# Spin density across a multiplet and the limit of restricted Kohn–Sham theory

**Problem.**

(a) Find how the density and the spin density depend on the spin projection $M$ within a multiplet of total spin $S$.

(b) Find the spin density of a spin-restricted open-shell determinant and the constraints that it obeys.

(c) Decide whether these constraints follow from spin symmetry.

(d) Show that an unrestricted Kohn–Sham determinant escapes them, and find the effect on its total spin.

(e) Evaluate the contact spin density, the value of the spin density at the nucleus, for a model of the nitrogen atom in the term $1s^2 2s^2 2p^3\ {}^4S$.

## Premises and conventions

**P1. Hamiltonian.** There are $N$ electrons in the field of fixed nuclei. The Hamiltonian is non-relativistic and contains no spin operator, so there is no magnetic field and no spin–orbit coupling. It therefore commutes with the total spin $\hat{\mathbf S}=\sum_i\hat{\mathbf s}_i$, and its eigenstates can be arranged in spin multiplets. Hartree atomic units are used: spin is measured in $\hbar$, lengths in the Bohr radius $a_0$, and densities in $a_0^{-3}$.

**P2. Multiplet.** A multiplet is the set of $2S+1$ normalised states $|M\rangle$, $M=-S,\dots,S$, connected by the ladder operators $\hat S_\pm=\hat S_x\pm i\hat S_y$:

$$\hat S_+|M\rangle=c_M|M+1\rangle,\qquad \hat S_-|M+1\rangle=c_M|M\rangle,\qquad c_M=\sqrt{S(S+1)-M(M+1)} .\tag{1}$$

The coefficients are positive for $-S\le M\le S-1$, and $c_S=c_{-S-1}=0$. If a level has a spatial degeneracy as well, each multiplet in it is treated separately.

**P3. Densities.** The operators of the density and of the vector spin density are

$$\hat n(\mathbf r)=\sum_i\delta(\mathbf r-\mathbf r_i),\qquad \hat m_k(\mathbf r)=2\sum_i\delta(\mathbf r-\mathbf r_i)\,\hat s_{ik},\qquad k=x,y,z.\tag{2}$$

We write $n_M=\langle M|\hat n|M\rangle$ and $m_M=\langle M|\hat m_z|M\rangle$. With this convention $n=n_\uparrow+n_\downarrow$ and $m=n_\uparrow-n_\downarrow$. The spin density is thus a number density with no magnetic-moment factor, and $\int m_M\,d^3r=2M$.

**P4. Kohn–Sham determinant.** Each spin orbital has spin up or spin down along $z$. Its spatial part is continuous and solves

$$\left[-\tfrac12\nabla^2+v_\sigma(\mathbf r)\right]\varphi_{i\sigma}=\varepsilon_{i\sigma}\varphi_{i\sigma},\qquad \sigma=\uparrow,\downarrow,\tag{3}$$

with a local potential $v_\sigma$. The determinant is meant to reproduce the densities of the top member $M=S$, so $N_\uparrow-N_\downarrow=2S$. In the *restricted* scheme both spins use one orthonormal set of spatial orbitals, and every singly occupied orbital has spin up. In the *unrestricted* scheme $v_\uparrow$ and $v_\downarrow$ may differ, and so may the two sets of orbitals.

## (a) Dependence on $M$

**Step 1. Commutators.** The operator $\hat n$ contains no spin, so it commutes with $\hat{\mathbf S}$. In $\hat m_k$ the delta functions commute with all spin operators, and spins of different electrons commute with each other. The one-electron relation $[\hat s_j,\hat s_k]=i\sum_l\epsilon_{jkl}\hat s_l$ then gives

$$[\hat S_j,\hat n]=0,\qquad [\hat S_j,\hat m_k]=i\sum_l\epsilon_{jkl}\,\hat m_l .$$

At each point $\mathbf r$, therefore, $\hat n$ is a scalar and $\hat{\mathbf m}$ is a vector under spin rotations. These are the conditions of the Wigner–Eckart theorem for ranks 0 and 1, and Steps 2 to 4 prove the cases needed here. With $\hat m_\pm=\hat m_x\pm i\hat m_y$ the vector relations give

$$[\hat S_z,\hat m_\pm]=\pm\hat m_\pm,\qquad [\hat S_+,\hat m_+]=0,\qquad [\hat m_+,\hat S_-]=2\hat m_z .\tag{4}$$

By the first of these, $\hat m_\pm$ changes $M$ by one unit. Its diagonal elements vanish, so the spin density of a state $|M\rangle$ has no $x$ or $y$ component.

**Step 2. The density.** Take the matrix element of $[\hat S_+,\hat n]=0$ between $\langle M+1|$ and $|M\rangle$. The adjoint of the second relation in (1) is $\langle M+1|\hat S_+=c_M\langle M|$, so

$$0=\langle M+1|\hat S_+\hat n-\hat n\hat S_+|M\rangle=c_M\,(n_M-n_{M+1}).$$

Since $c_M>0$ for $-S\le M\le S-1$, neighbouring members have the same density, and hence all members do:

$$\boxed{\,n_M(\mathbf r)=n_S(\mathbf r)\,}\tag{5}$$

**Step 3. The off-diagonal elements of the spin density.** For $S>0$ define $t_M(\mathbf r)=\langle M+1|\hat m_+(\mathbf r)|M\rangle$. The matrix element of $[\hat S_+,\hat m_+]=0$ between $\langle M+2|$ and $|M\rangle$ is

$$c_{M+1}\,t_M-c_M\,t_{M+1}=0,\qquad -S\le M\le S-2 .$$

Division by $c_Mc_{M+1}$ shows that $t_M/c_M$ is the same for all $M$ from $-S$ to $S-1$. For $S=\tfrac12$ there is a single such ratio and nothing to compare. In either case there is one function $\mu(\mathbf r)$, independent of $M$, with

$$t_M(\mathbf r)=c_M\,\mu(\mathbf r).\tag{6}$$

**Step 4. The diagonal elements.** Take the expectation value of the third relation in (4) in the state $|M\rangle$, using $\langle M|\hat S_-=c_M\langle M+1|$:

$$2m_M=\langle M|\hat m_+\hat S_--\hat S_-\hat m_+|M\rangle=c_{M-1}t_{M-1}-c_Mt_M=\left(c_{M-1}^2-c_M^2\right)\mu .$$

At the ends of the multiplet one of the two terms is absent, in agreement with $c_S=c_{-S-1}=0$. From (1),

$$c_{M-1}^2-c_M^2=M(M+1)-M(M-1)=2M,$$

so $m_M=M\mu$. Setting $M=S$ identifies $\mu=m_S/S$, and

$$\boxed{\,m_M(\mathbf r)=\frac MS\,m_S(\mathbf r)\,}\qquad (S>0).\tag{7}$$

**Step 5. Singlets.** For $S=0$ the ratio in (7) is undefined, and we return to (4). Both $\hat S_-|0\rangle$ and $\langle0|\hat S_-$ vanish, so

$$2m_0(\mathbf r)=\langle0|\hat m_+\hat S_--\hat S_-\hat m_+|0\rangle=0 .\tag{8}$$

The spin density of a singlet vanishes at every point, which is stronger than the vanishing of its integral.

**Consequences.** The two functions $n_S$ and $m_S$ fix the spin-resolved densities of the whole multiplet:

$$n_{\uparrow,M}=\tfrac12\left(n_S+\frac MS\,m_S\right),\qquad n_{\downarrow,M}=\tfrac12\left(n_S-\frac MS\,m_S\right).$$

All members with $M\ne0$ have the same zeros of the spin density. Reversing $M$ reverses its sign, and a member with $M=0$ has $m=0$ everywhere. Steps 1 to 5 used P2 and P3 and made no use of the Hamiltonian. They therefore hold for any spin multiplet, including one built from trial functions or from non-interacting orbitals.

## (b) The restricted determinant

**Step 6. Its total spin.** Let $\Phi_R$ have $N_c$ doubly occupied orbitals $\varphi_c$ and $N_o$ open orbitals $\varphi_o$ with spin up. It is an eigenstate of $\hat S_z$ with $M=N_o/2$. The operator $\hat S_+$ turns a down electron into an up electron in the same spatial orbital. Each such up spin orbital is already occupied, so the Pauli principle gives $\hat S_+\Phi_R=0$. The identity

$$\hat S^2=\hat S_-\hat S_++\hat S_z(\hat S_z+1)\tag{9}$$

then shows that $\Phi_R$ is the top member of a multiplet with $S=N_o/2$.

**Step 7. Its spin density.** The expectation value of a one-electron operator in a determinant of orthonormal spin orbitals is the sum of its diagonal elements over the occupied ones. Thus

$$n_\uparrow=\sum_c|\varphi_c|^2+\sum_o|\varphi_o|^2,\qquad n_\downarrow=\sum_c|\varphi_c|^2 .$$

The closed shells cancel point by point in the difference:

$$\boxed{\,m_R(\mathbf r)=\sum_o|\varphi_o(\mathbf r)|^2\ \ge\ 0\,}\tag{10}$$

No property of the potential entered (10). It holds for every choice of the common orbitals, and so for every exchange–correlation functional used to find them.

**Step 8. Two constraints.** The first is the *sign constraint*: $m_R$ is nowhere negative. Suppose that the state to be described has $m_S<0$ in a region $\Omega$. Both $m_R$ and $m_S$ integrate to $2S$, so the positive and negative parts of $m_R-m_S$ have integrals of equal size. Within $\Omega$ we have $m_R-m_S\ge|m_S|$. It follows that

$$\int|m_R-m_S|\,d^3r\ \ge\ 2\int_\Omega|m_S|\,d^3r .$$

This is a lower bound on the error that no choice of restricted orbitals can remove.

The second is the *node constraint*. A sum of squared moduli vanishes where all its terms vanish, so $m_R=0$ at each common node of the open orbitals. If all open orbitals are odd under reflection in a plane, then on that plane $\varphi_o=-\varphi_o$, and $m_R$ vanishes on the whole plane. If they are all odd under inversion through a point, $m_R$ vanishes at that point.

By (7), the other members of the multiplet generated from $\Phi_R$ have the spin density $(M/S)\,m_R$. It nowhere takes the sign opposite to that of $M$, and it keeps the same nodes.

**Step 9. The nitrogen atom.** In a central potential the open orbitals of $1s^22s^22p^3\ {}^4S$ are $p_x,p_y,p_z$, with a common radial function $R_{2p}$. Their angular factors are $\sqrt{3/4\pi}$ times the three direction cosines, whose squares add to one. Hence

$$m_R(r)=\frac{3}{4\pi}R_{2p}(r)^2,\qquad m_R(0)=0 .\tag{11}$$

The value at the nucleus follows because $p$ orbitals are odd under inversion. The restricted contact spin density of this configuration is zero for every radial function and for every $M$.

Equation (7) can be checked directly here. Lowering $\Phi_R$ once gives the sum of three determinants, each with one $p$ spin reversed and each with coefficient $1/\sqrt3$. Any two of them differ in two spin orbitals, so a one-electron operator has no cross terms between them. Each $p$ orbital has spin up in two of the determinants and spin down in the third. It enters $m_{1/2}$ with weight $(1+1-1)/3$, so $m_{1/2}=m_R/3$, as (7) requires.

## (c) Spin symmetry does not impose the constraints

**Step 10. A quartet with a polarised $s$ shell.** It suffices to construct one ${}^4S$ state that violates both constraints. Let $a$ be one of the doubly occupied $s$ orbitals, and let $b$ be an unoccupied $s$ orbital orthogonal to both occupied ones. Take them real, with non-zero values $A$ and $B$ at the nucleus. With creation operators $\hat d^\dagger$, define the pair states

$$C=\hat d^\dagger_{a\uparrow}\hat d^\dagger_{a\downarrow}|\mathrm{vac}\rangle,\qquad T_1=\hat d^\dagger_{b\uparrow}\hat d^\dagger_{a\uparrow}|\mathrm{vac}\rangle,\qquad T_0=\frac{\hat d^\dagger_{b\uparrow}\hat d^\dagger_{a\downarrow}+\hat d^\dagger_{b\downarrow}\hat d^\dagger_{a\uparrow}}{\sqrt2}\,|\mathrm{vac}\rangle .$$

Here $C$ is a singlet, while $T_1$ and $T_0$ belong to a triplet, with $\hat S_+T_0=\sqrt2\,T_1$. Let $Q_M$ be the quartet of the $2p^3$ shell, for which (1) gives $\hat S_+Q_{1/2}=\sqrt3\,Q_{3/2}$. Products below are antisymmetrised, and the other closed $s$ shell is left unwritten. Define

$$\Phi_R=C\,Q_{3/2},\qquad \Phi_1=\sqrt{\tfrac35}\;T_0\,Q_{3/2}-\sqrt{\tfrac25}\;T_1\,Q_{1/2}.$$

The state $\Phi_1$ is normalised, is orthogonal to $\Phi_R$, and has $M=\tfrac32$. Further,

$$\hat S_+\Phi_1=\left(\sqrt{\tfrac35}\,\sqrt2-\sqrt{\tfrac25}\,\sqrt3\right)T_1\,Q_{3/2}=0,$$

so by (9) it has $S=\tfrac32$. Replacing one $s$ orbital by another changes neither the orbital angular momentum nor the parity. For every real $\theta$, then,

$$\Psi_\theta=\cos\theta\;\Phi_R+\sin\theta\;\Phi_1$$

is the top member of a ${}^4S$ multiplet.

**Step 11. Its contact spin density.** For real orbitals,

$$\hat m_z(0)=\sum_{k,l}\varphi_k(0)\,\varphi_l(0)\left(\hat d^\dagger_{k\uparrow}\hat d_{l\uparrow}-\hat d^\dagger_{k\downarrow}\hat d_{l\downarrow}\right).$$

The $p$ orbitals drop out because they vanish at the origin. The unwritten closed shell contributes nothing, because its two spins cancel and its occupation is the same in all the states concerned. The required matrix elements of the pair are

$$\langle C|\hat m_z(0)|C\rangle=\langle T_0|\hat m_z(0)|T_0\rangle=0,\qquad \langle T_1|\hat m_z(0)|T_1\rangle=A^2+B^2,\qquad \langle C|\hat m_z(0)|T_0\rangle=\sqrt2\,AB .$$

In the last one, each of the two terms of $T_0$ contributes $AB/\sqrt2$. For the second term, the minus sign of the down-spin operator cancels the sign from reordering the two creation operators. Terms that connect $Q_{3/2}$ with $Q_{1/2}$ vanish by orthogonality. Therefore

$$m_{3/2}(0)=\sqrt{\tfrac65}\;AB\,\sin2\theta+\tfrac25\,(A^2+B^2)\sin^2\theta .\tag{12}$$

For small non-zero $\theta$ the first term, linear in $\theta$, dominates, and its sign changes with that of $\theta$. A pure quartet can thus have a contact spin density of either sign. The two constraints of Step 8 come from the restricted determinant and do not follow from spin symmetry.

## (d) The unrestricted determinant

**Step 12. Its spin density.** Let $\Phi_U$ have $N_\uparrow\ge N_\downarrow$. Pair each down orbital with one up orbital, and call the remaining up orbitals open. The rule used in Step 7 gives

$$m_U(\mathbf r)=\sum_o|\varphi_{o\uparrow}|^2+\underbrace{\sum_{i=1}^{N_\downarrow}\left(|\varphi_{i\uparrow}|^2-|\varphi_{i\downarrow}|^2\right)}_{m_{\rm pol}(\mathbf r)} .\tag{13}$$

All orbitals are normalised, so the polarisation term $m_{\rm pol}$ integrates to zero. Unless it vanishes identically, it takes both signs. At a common node of the open orbitals it is the whole spin density.

**Step 13. Local potentials that violate both constraints.** The potential $-\zeta/r$ has the levels $\varepsilon_j=-\zeta^2/2j^2$. With $x=\zeta r$ from here on, its lowest orbitals are

$$\psi_1=\sqrt{\frac{\zeta^3}{\pi}}\;e^{-x},\qquad \psi_2=\sqrt{\frac{\zeta^3}{8\pi}}\left(1-\frac x2\right)e^{-x/2},\qquad R_{2p}=\sqrt{\frac{\zeta^3}{24}}\;x\,e^{-x/2},\tag{14}$$

where $\psi_1$ is the $1s$ and $\psi_2$ the $2s$ orbital. Choose $v_\sigma=-\zeta_\sigma/r$ with $\zeta_\uparrow\ne\zeta_\downarrow$. Occupy $1s$ and $2s$ with both spins and the three $2p$ orbitals with spin up, which fills the lowest levels of each spin. Then (13) gives

$$m_U(0)=\left(1+\frac18\right)\frac{\zeta_\uparrow^3-\zeta_\downarrow^3}{\pi}.\tag{15}$$

This is non-zero at the node of the open orbitals, and it is negative when $\zeta_\uparrow<\zeta_\downarrow$.

For a nodal plane, keep the same potentials and $s$ shells and occupy the single open orbital $p_z$. On the plane $z=0$ the spin density equals $m_{\rm pol}(r)$. This function is spherical, is non-zero at the origin by (15), and integrates to zero. It therefore takes both signs on the plane, where the restricted spin density is zero throughout.

**Step 14. The total spin of $\Phi_U$.** Complete the occupied up orbitals to an orthonormal basis, do the same for the down orbitals, and let $O_{ki}=\langle\varphi_{k\uparrow}|\varphi_{i\downarrow}\rangle$. In these bases

$$\hat S_+=\sum_{k,i}O_{ki}\,\hat d^\dagger_{k\uparrow}\hat d_{i\downarrow}.$$

Acting on $\Phi_U$, a term survives when $i$ is occupied and $k$ is empty, and the surviving terms give orthonormal determinants. Hence $\|\hat S_+\Phi_U\|^2$ is the sum of $|O_{ki}|^2$ over those pairs. Completeness gives $\sum_k|O_{ki}|^2=1$ for each $i$, and (9) becomes

$$\langle\hat S^2\rangle-M(M+1)=\|\hat S_+\Phi_U\|^2=N_\downarrow-\sum_{k,i\ \rm occupied}|O_{ki}|^2\ \ge\ 0 .\tag{16}$$

Equality requires every occupied down orbital to lie in the space of the occupied up orbitals. In that case a unitary transformation among the up orbitals, which changes the determinant by a phase, makes $N_\downarrow$ of them equal to the down orbitals. The determinant is then restricted and obeys (10).

It follows that a determinant with $M\ge0$ and a negative spin density anywhere has $\langle\hat S^2\rangle>M(M+1)$. A single determinant of the form P4 cannot both be a spin eigenstate with $S=M$ and have a negative spin density. This does not conflict with part (a). Equation (7) concerns the multiplet being described, while P4 asks the Kohn–Sham determinant to reproduce $n_S$ and $m_S$ and sets no condition on its $\langle\hat S^2\rangle$.

## (e) Contact spin density of a model nitrogen atom

**Step 15. The model.** We make three assumptions.

1. The spin-averaged Kohn–Sham potential is $v_0=-\zeta/r$, with an assumed screened charge $\zeta$ = 5. The restricted orbitals are then those of (14).
2. The potentials are $v_\uparrow=v_0+\tfrac12\lambda\,\Delta v$ and $v_\downarrow=v_0-\tfrac12\lambda\,\Delta v$. Here $\Delta v$ is the up-minus-down difference of the local spin-density exchange potentials, evaluated once with the restricted densities.
3. The occupations stay $1s^22s^22p^3$. The spin density is calculated to first order in $\lambda$, and $\lambda$ is then set to 1.

From (11) and (14), the restricted densities are $n_\downarrow=(\zeta^3/\pi)\rho_s$ and $n_\uparrow=(\zeta^3/\pi)(\rho_s+\rho_p)$, with

$$\rho_s=e^{-2x}+\frac18\left(1-\frac x2\right)^2e^{-x},\qquad \rho_p=\frac{x^2e^{-x}}{32}.$$

The local spin-density exchange energy and its functional derivative are

$$E_{\rm x}=-\frac34\left(\frac6\pi\right)^{1/3}\sum_\sigma\int n_\sigma^{4/3}\,d^3r,\qquad v_{{\rm x}\sigma}=-\left(\frac{6n_\sigma}{\pi}\right)^{1/3}.$$

Therefore

$$\Delta v=-\kappa\,\zeta\,w(x),\qquad \kappa=\left(\frac{6}{\pi^2}\right)^{1/3},\qquad w=(\rho_s+\rho_p)^{1/3}-\rho_s^{1/3}\ \ge0 .\tag{17}$$

This perturbation is spherical. It does not mix $2s$ with $2p$, so non-degenerate perturbation theory applies to the $s$ orbitals. The $2p$ orbitals remain odd, and the contact spin density is $m_{\rm pol}(0)$.

**Step 16. Response of an $s$ orbital at the nucleus.** Let $\hat h_0=-\tfrac12\nabla^2+v_0$. Under a spherical perturbation $u$, the first-order change of the normalised orbital $\psi_j$ satisfies

$$(\hat h_0-\varepsilon_j)\,\delta\psi_j=-\left(u-\langle\psi_j|u|\psi_j\rangle\right)\psi_j,\qquad \langle\psi_j|\delta\psi_j\rangle=0 .$$

Introduce the function $G_j$ defined by

$$(\hat h_0-\varepsilon_j)\,G_j=\delta(\mathbf r)-\psi_j(0)\,\psi_j(r),\qquad \langle\psi_j|G_j\rangle=0 .\tag{18}$$

Multiply the equation for $\delta\psi_j$ by $G_j$, integrate, and let the Hermitian operator $\hat h_0-\varepsilon_j$ act on $G_j$. The two orthogonality conditions remove the terms proportional to $\psi_j$ alone, leaving

$$\delta\psi_j(0)=-\int G_j\,u\,\psi_j\,d^3r .$$

The orbital density at the nucleus changes by $2\psi_j(0)\,\delta\psi_j(0)$, with $u=\pm\tfrac12\Delta v$ for the two spins. The two changes cancel in $n(0)$ and add in $m(0)$. Shell $j$ thus contributes

$$m^{(j)}=-2\,\psi_j(0)\int G_j\,\Delta v\,\psi_j\,d^3r .\tag{19}$$

**Step 17. The functions $G_j$.** With Euler's constant $\gamma$, the solutions of (18) are

$$G_1=\frac{\zeta}{2\pi}\,e^{-x}f_1,\qquad f_1=\frac1x+5-2x-2(\ln2x+\gamma),$$

$$G_2=\frac{\zeta}{8\pi}\,e^{-x/2}f_2,\qquad f_2=\frac4x+6-13x+x^2+4(x-2)(\ln x+\gamma).$$

Three properties verify them. First, both behave as $1/(2\pi r)$ at the origin, and $-\tfrac12\nabla^2[1/(2\pi r)]=\delta(\mathbf r)$ supplies the delta function. Second, for $x>0$ equation (18) reduces to

$$-\tfrac12f_1''+\left(1-\frac1x\right)f_1'=-2,\qquad -\tfrac12f_2''+\left(\frac12-\frac1x\right)f_2'-\frac{f_2}{2x}=-\left(1-\frac x2\right),$$

and substitution shows that both equations hold. Third, orthogonality follows from the integrals, for integer $k\ge1$,

$$\int_0^\infty t^ke^{-t}\,dt=k!,\qquad \int_0^\infty t^ke^{-t}(\ln t+\gamma)\,dt=k!\left(1+\frac12+\dots+\frac1k\right).$$

They give $\int_0^\infty x^2e^{-2x}f_1\,dx=\tfrac14+\tfrac54-\tfrac34-\tfrac34=0$. In $\int_0^\infty x^2(1-x/2)\,e^{-x}f_2\,dx$ the terms without the logarithmic bracket give $36$ and those with it give $-36$.

**Step 18. Reduction to two integrals.** Insert $G_j$, the orbitals (14) and $d^3r=4\pi x^2dx/\zeta^3$ into (19):

$$m^{(j)}=-\frac\zeta\pi\int_0^\infty k_j(x)\,\Delta v\,dx,\qquad k_1=4x^2e^{-2x}f_1,\qquad k_2=\frac{x^2}{8}\left(1-\frac x2\right)e^{-x}f_2 .\tag{20}$$

As a check, take $\Delta v=-\Delta\zeta/r$, a small difference $\Delta\zeta=\zeta_\uparrow-\zeta_\downarrow$ of the two charges. The integrals of Step 17 give $\int_0^\infty k_1\,dx/x=3$ and $\int_0^\infty k_2\,dx/x=\tfrac38$. The sum of the two shell contributions is then $27\zeta^2\Delta\zeta/(8\pi)$, which is the first-order expansion of (15).

With the exchange splitting (17), the result is

$$\boxed{\,m_U(0)=m^{(1)}+m^{(2)}=\frac{\kappa\,\zeta^2}{\pi}\,(I_1+I_2),\qquad I_j=\int_0^\infty k_j(x)\,w(x)\,dx\,}\tag{21}$$

The density at the nucleus keeps, to this order, its restricted value $n(0)=9\zeta^3/(4\pi)$.

**Step 19. Numbers.** Numerical quadrature gives $I_1$ = −0.105 and $I_2$ = 0.0755. With $\kappa$ = 0.847, the prefactor $\kappa\zeta^2/\pi$ is 6.74. The shell contributions, in units of $a_0^{-3}$, are:

| Shell | Restricted | Unrestricted, first order |
|---|---|---|
| $1s$ | 0 | −0.708 |
| $2s$ | 0 | 0.509 |
| $2p$ | 0 | 0 |
| Sum | 0 | −0.199 |

The $1s$ contribution is negative, the $2s$ contribution is positive, and the $1s$ contribution is the larger in magnitude. Following P4, we take their sum as the model's value of $m_S(0)$ for $S=\tfrac32$. Equations (5) and (7) then give the whole quartet, again in units of $a_0^{-3}$:

| $M$ | $M/S$ | $n_M(0)$ | $m_M(0)$, restricted | $m_M(0)$, from the unrestricted value |
|---|---|---|---|---|
| $3/2$ | $1$ | 89.5 | 0 | −0.199 |
| $1/2$ | $1/3$ | 89.5 | 0 | −0.0664 |
| $-1/2$ | $-1/3$ | 89.5 | 0 | 0.0664 |
| $-3/2$ | $-1$ | 89.5 | 0 | 0.199 |

These values, including their signs, rest on the three assumptions of Step 15 and belong to the model rather than to the real nitrogen atom. In the model the top member has a contact spin density of −0.199 $a_0^{-3}$. It is non-zero at the common node of the open orbitals, which violates the node constraint, and it is negative, so by (10) no restricted determinant with $M=S$ reproduces it.

The plot below shows where this value comes from: it gives the integrands $(\kappa\zeta^2/\pi)\,k_j(x)\,w(x)$ of (21) and their sum for $\zeta$ = 5, so the signed area under each curve is a contribution to the spin density at the nucleus. The $1s$ curve is dominated by a negative lobe and has the area −0.708 $a_0^{-3}$, while the $2s$ curve is dominated by a positive lobe beyond the orbital's node at $x=2$ and has the area 0.509 $a_0^{-3}$. The two areas largely cancel and leave −0.199 $a_0^{-3}$.

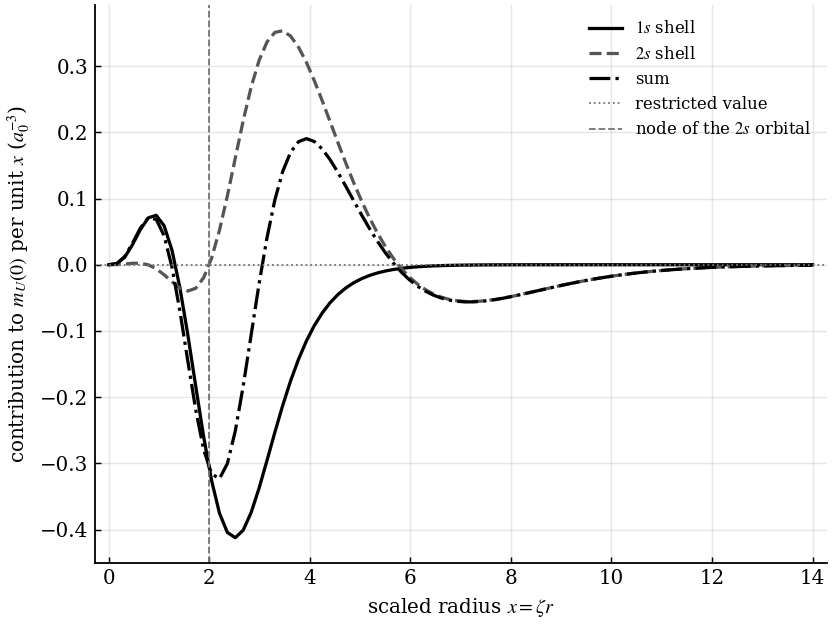

